Problem 1. Dipole matrix elements

A non-relativistic particle of mass μ moves freely on 0 < x < L between impenetrable walls. Its normalised eigenfunctions, with the sign fixed by a positive slope at x = 0, and its energies are

ψₙ(x) = √(2/L) sin(nπx/L),   Eₙ = n²E₁,   E₁ = π²ħ²/(2μL²),   n = 1, 2, 3, …

Find xₘₙ = ⟨m|x|n⟩ for all m and n.

Solution. The product of two sines is half the difference of two cosines, so

xₘₙ = (1/L) ∫₀ᴸ x {cos[(m − n)πx/L] − cos[(m + n)πx/L]} dx.

For an integer k ≠ 0, one integration by parts gives

∫₀ᴸ x cos(kπx/L) dx = L²[(−1)ᵏ − 1]/(k²π²).

This is zero for even k and −2L²/(k²π²) for odd k. The integers m − n and m + n are both even or both odd, which leaves three cases.

For m = n the first cosine equals 1 and the second contributes nothing, so xₙₙ = L/2.

For m + n even and m ≠ n both integrals vanish, so xₘₙ = 0.

For m + n odd,

xₘₙ = −(2L/π²)[1/(m − n)² − 1/(m + n)²] = −8Lmn/[π²(m² − n²)²].   (1)

The zeros express a parity rule. Reflection about the centre gives ψₙ(L − x) = (−1)ⁿ⁺¹ψₙ(x), while x − L/2 changes sign, so x − L/2 connects states of opposite parity. By orthogonality, a shift of the origin leaves the off-diagonal elements unchanged.

Problem 2. Oscillator strengths

For m ≠ n define ωₘₙ = (Eₘ − Eₙ)/ħ and the oscillator strength from the initial state n to the final state m,

f(n→m) = 2μωₘₙ|xₘₙ|²/ħ.

With this convention upward transitions count positive and downward transitions negative. Evaluate f(n→m), and in particular f(1→2).

Solution. The energies give 2μωₘₙ/ħ = π²(m² − n²)/L². Multiplying by the square of (1) yields

f(n→m) = 64m²n²/[π²(m² − n²)³]   for m + n odd,   (2)

and f(n→m) = 0 for m + n even. Both L and μ have cancelled. Exchanging the two labels reverses the sign:

f(m→n) = −f(n→m).   (3)

For the lowest transition, x₂₁ = −16L/(9π²) = −0.180 L and

f(1→2) = 256/(27π²) = 0.961.

Problem 3. The f-sum rule

(a) Show that for m + n odd

π²f(n→m) = g(m − n) + g(−m − n),   where g(u) = 8n/u³ + 4/u² − 4/(nu).

(b) Use this to sum f(n→m) over all m ≠ n, for arbitrary n.

Solution. (a) Regard 64m²n²/(m² − n²)³ as a rational function of m. It has triple poles at m = ±n and vanishes at infinity, so it equals the sum of its two principal parts. With m = n + u it becomes

64n²(n + u)²/[u³(2n + u)³] = (8n/u³)[1 + u/(2n) − u²/(2n²) + O(u³)].

The principal part at m = n is therefore g(m − n). The function is even in m, so the principal part at m = −n is g(−m − n).

(b) Cut the sum off at m = M, with M > n and M + n odd. As m runs through its allowed values, m − n covers the odd integers above −n up to M − n, and −m − n covers the odd integers below −n down to −M − n. For odd n the odd integer u = −n is missed, but

g(−n) = (−8 + 4 + 4)/n² = 0,

so it may be included. The partial sum is thus 1/π² times the sum of g(u) over all odd u from −M − n to M − n.

In the symmetric part |u| ≤ M − n, the terms in 1/u³ and 1/u cancel in pairs. Outside it lie n terms, each of which tends to zero as M → ∞. What survives is 4/u², summed over positive and negative odd u. Euler's series 1 + 1/3² + 1/5² + … = π²/8 then gives

Σₘ f(n→m) = (1/π²) × 4 × 2 × π²/8 = 1   for every n,   (4)

where m = n is omitted. This is the f-sum rule of Thomas, Reiche and Kuhn for the box. The series converges absolutely, because by (2) its terms fall as 1/m⁴.

Problem 4. How the sum is shared

Find how the sum (4) is distributed for n = 1 and n = 2, and how much of it the neighbouring levels m = n ± 1 supply as n → ∞.

Solution. For n = 1 no term is negative. Equation (2) gives

f(1→2) = 0.961,   f(1→4) = 0.0307,   f(1→6) = 0.00544.

By (4), all transitions beyond 1→2 together carry 1 − f(1→2) = 0.0393.

For n = 2 there is one downward term, f(2→1) = −0.961. The upward terms must therefore add up to 1 + f(1→2) = 1.961. Of this, f(2→3) supplies 1.868 and f(2→5) supplies 0.0700. A single strength can thus exceed 1 when a downward term compensates for it.

For neighbouring levels put w = 2n + 1, so that 4n(n + 1) = w² − 1. Equations (1) and (2) become

|xₙ₊₁,ₙ| = (2L/π²)(1 − 1/w²),   f(n→n+1) = (4/π²)(w − 2/w + 1/w³).   (5)

By (3), f(n→n−1) is the negative of the second expression with w replaced by 2n − 1. The terms linear in w leave a difference of 2 and the others vanish as n → ∞, so

f(n→n+1) + f(n→n−1) → 8/π² = 0.811.

Problem 5. A film with filled subbands

Non-interacting electrons of mass μ and charge −e are confined to 0 < x < L and move freely in the plane of the film. At zero temperature they fill all states up to the Fermi energy E_F, measured from the floor of the well. A field ℰ cos ωt, uniform inside the film, acts along x. To lowest order in ℰ, find the absorbed power per area and its integral over ω > 0.

Solution. A state with in-plane wave vector k has energy Eₙ + ħ²k²/(2μ), so each level n becomes a subband. Counting two spin states and 1/(2π)² states per unit area of film and of k-space gives the sheet density of subband n:

Nₙ = μ(E_F − Eₙ)/(πħ²) for Eₙ < E_F,   Nₙ = 0 otherwise.   (6)

The perturbation eℰx cos ωt conserves k and spin. The in-plane energy therefore drops out of the energy difference, and each pair n < m gives one line at ωₘₙ. Fermi's golden rule gives the rate from a filled to an empty state as

[πe²ℰ²/(2ħ²)] |xₘₙ|² δ(ω − ωₘₙ).

Multiplied by ħωₘₙ, this is the power [πe²ℰ²/(4μ)] f(n→m) δ(ω − ωₘₙ). By the Pauli principle, the number of electrons per area that can make the transition is Nₙ − Nₘ. The power per area is

P(ω) = [πe²ℰ²/(4μ)] Σ (Nₙ − Nₘ) f(n→m) δ(ω − ωₘₙ),

summed over pairs n < m. By (3), −Nₘ f(n→m) = Nₘ f(m→n), so the blocked upward transitions supply the downward terms of (4). Finitely many subbands are occupied and each series converges absolutely, so the terms may be regrouped by initial level:

Σ (Nₙ − Nₘ) f(n→m) = Σₙ Nₙ Σₘ f(n→m) = Σₙ Nₙ = Nₛ.

Here Nₛ is the total sheet density. Hence ∫P dω = πe²ℰ²Nₛ/(4μ), and the line n→m carries the share

s(n→m) = (Nₙ − Nₘ) f(n→m)/Nₛ.   (7)

These shares add up to 1.

Problem 6. Quantum-well states of Ag on Fe(100)

Model an Ag film of thickness L = 1.6 nm on Fe(100) by the electron gas of Problem 5. Assume impenetrable walls for both spins at the Fe interface and at the free surface, an assumed mass μ = 1 mₑ, where mₑ is the free-electron mass, and an assumed electron density ρ = 60 nm⁻³. All results below belong to this model. Find the number J of occupied subbands and the Fermi energy.

Solution. The energy scale is E₁ = 0.147 eV, and Nₛ = ρL = 96 nm⁻². Write E_F = ν²E₁. For an occupied subband, (6) becomes Nₙ = π(ν² − n²)/(2L²). Summing from n = 1 to J gives

Q ≡ 2L²Nₛ/π = Jν² − J(J + 1)(2J + 1)/6,

and therefore

ν² = Q/J + (J + 1)(2J + 1)/6,   with J² < ν² ≤ (J + 1)².

Since Nₛ rises strictly with E_F above E₁, the solution is unique. Here Q = 156.5. The choice J = 6 gives ν² = 41.24, which lies between 6² and 7². Six subbands are occupied, and E_F = 6.06 eV.

Problem 7. The lines of the Ag film

(a) For the film of Problem 6, tabulate the lines n→n+1 and identify the strongest line of the whole spectrum.

(b) Keep the walls impenetrable, and mark a vacuum level E_vac = E_F + Φ on the ladder of levels. Take for Φ the compiled work function of Ag(100), 4.36 eV (Patra 2017). What share of the integrated absorption belongs to lines whose final subband has Eₘ > E_vac?

Solution. (a) With the densities of Problem 6, equation (7) reads

s(n→m) = [min(m², ν²) − n²] f(n→m)/Q   for n ≤ 6 and m > n.   (8)

Lines starting from n > 6 have no weight. The photon energy of the line n→n+1 is (2n + 1)E₁, and (5) and (8) give the remaining columns.

| Line | ħω (eV) | Size of xₘₙ (nm) | f(n→m) | Share (%) |
| 1→2 | 0.441 | 0.288 | 0.961 | 1.8 |
| 2→3 | 0.734 | 0.311 | 1.868 | 6.0 |
| 3→4 | 1.028 | 0.318 | 2.722 | 12.2 |
| 4→5 | 1.322 | 0.320 | 3.558 | 20.5 |
| 5→6 | 1.616 | 0.322 | 4.385 | 30.8 |
| 6→7 | 1.910 | 0.322 | 5.207 | 17.4 |

These six lines carry 88.7 % of the integrated absorption. By the sum rule all other lines together carry 11.3 %, which is less than the share of 5→6 alone. The strongest line is therefore 5→6, at 1.62 eV. The line 6→7 has a larger oscillator strength but fewer electrons available: its bracket in (8) is ν² − 6² = 5.24, against 6² − 5² = 11.

The shares (8) give the line spectrum of the film, plotted against photon energy for m − n = 1 and m − n = 3 at L = 1.6 nm and ρ = 60 nm⁻³. The points are the lines from n = 1 to 6, and the curves, which treat n in (8) as continuous, only guide the eye. The shares of the lines n→n+1 rise up to 5→6 and drop at 6→7, whose final subband lies above E_F, while every line n→n+3 is far weaker than 5→6.

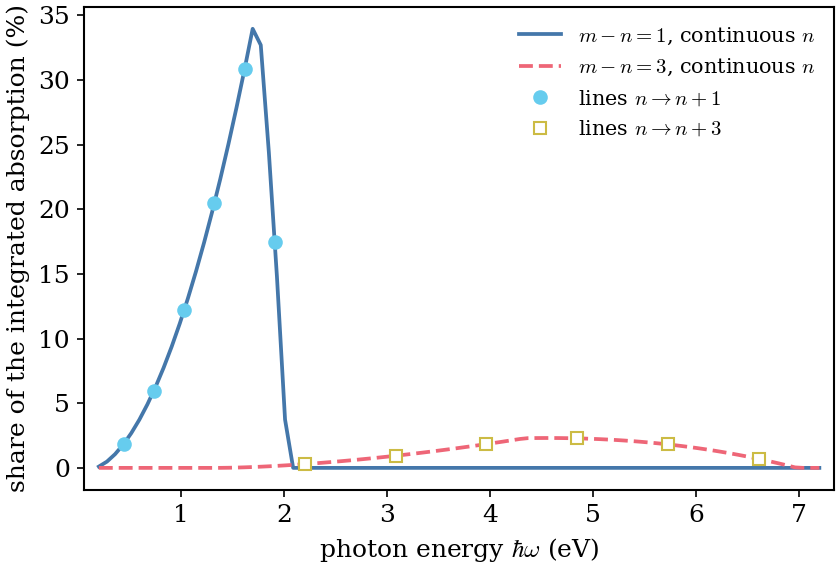

(b) The vacuum level lies at E_vac = 10.42 eV, between E₈ = 9.40 eV and E₉ = 11.90 eV. The lines with m ≤ 8 and non-zero weight fall into four groups, whose shares follow from (8):

m − n = 1, n = 1 to 6:   88.73 %
m − n = 3, n = 1 to 5:   7.17 %
m − n = 5, n = 1 to 3:   0.92 %
m − n = 7, n = 1:   0.04 %

Together they carry 96.9 %. Since all shares add up to 1, the infinitely many lines of the model film that end in subbands above the vacuum level carry the remaining 3.1 %.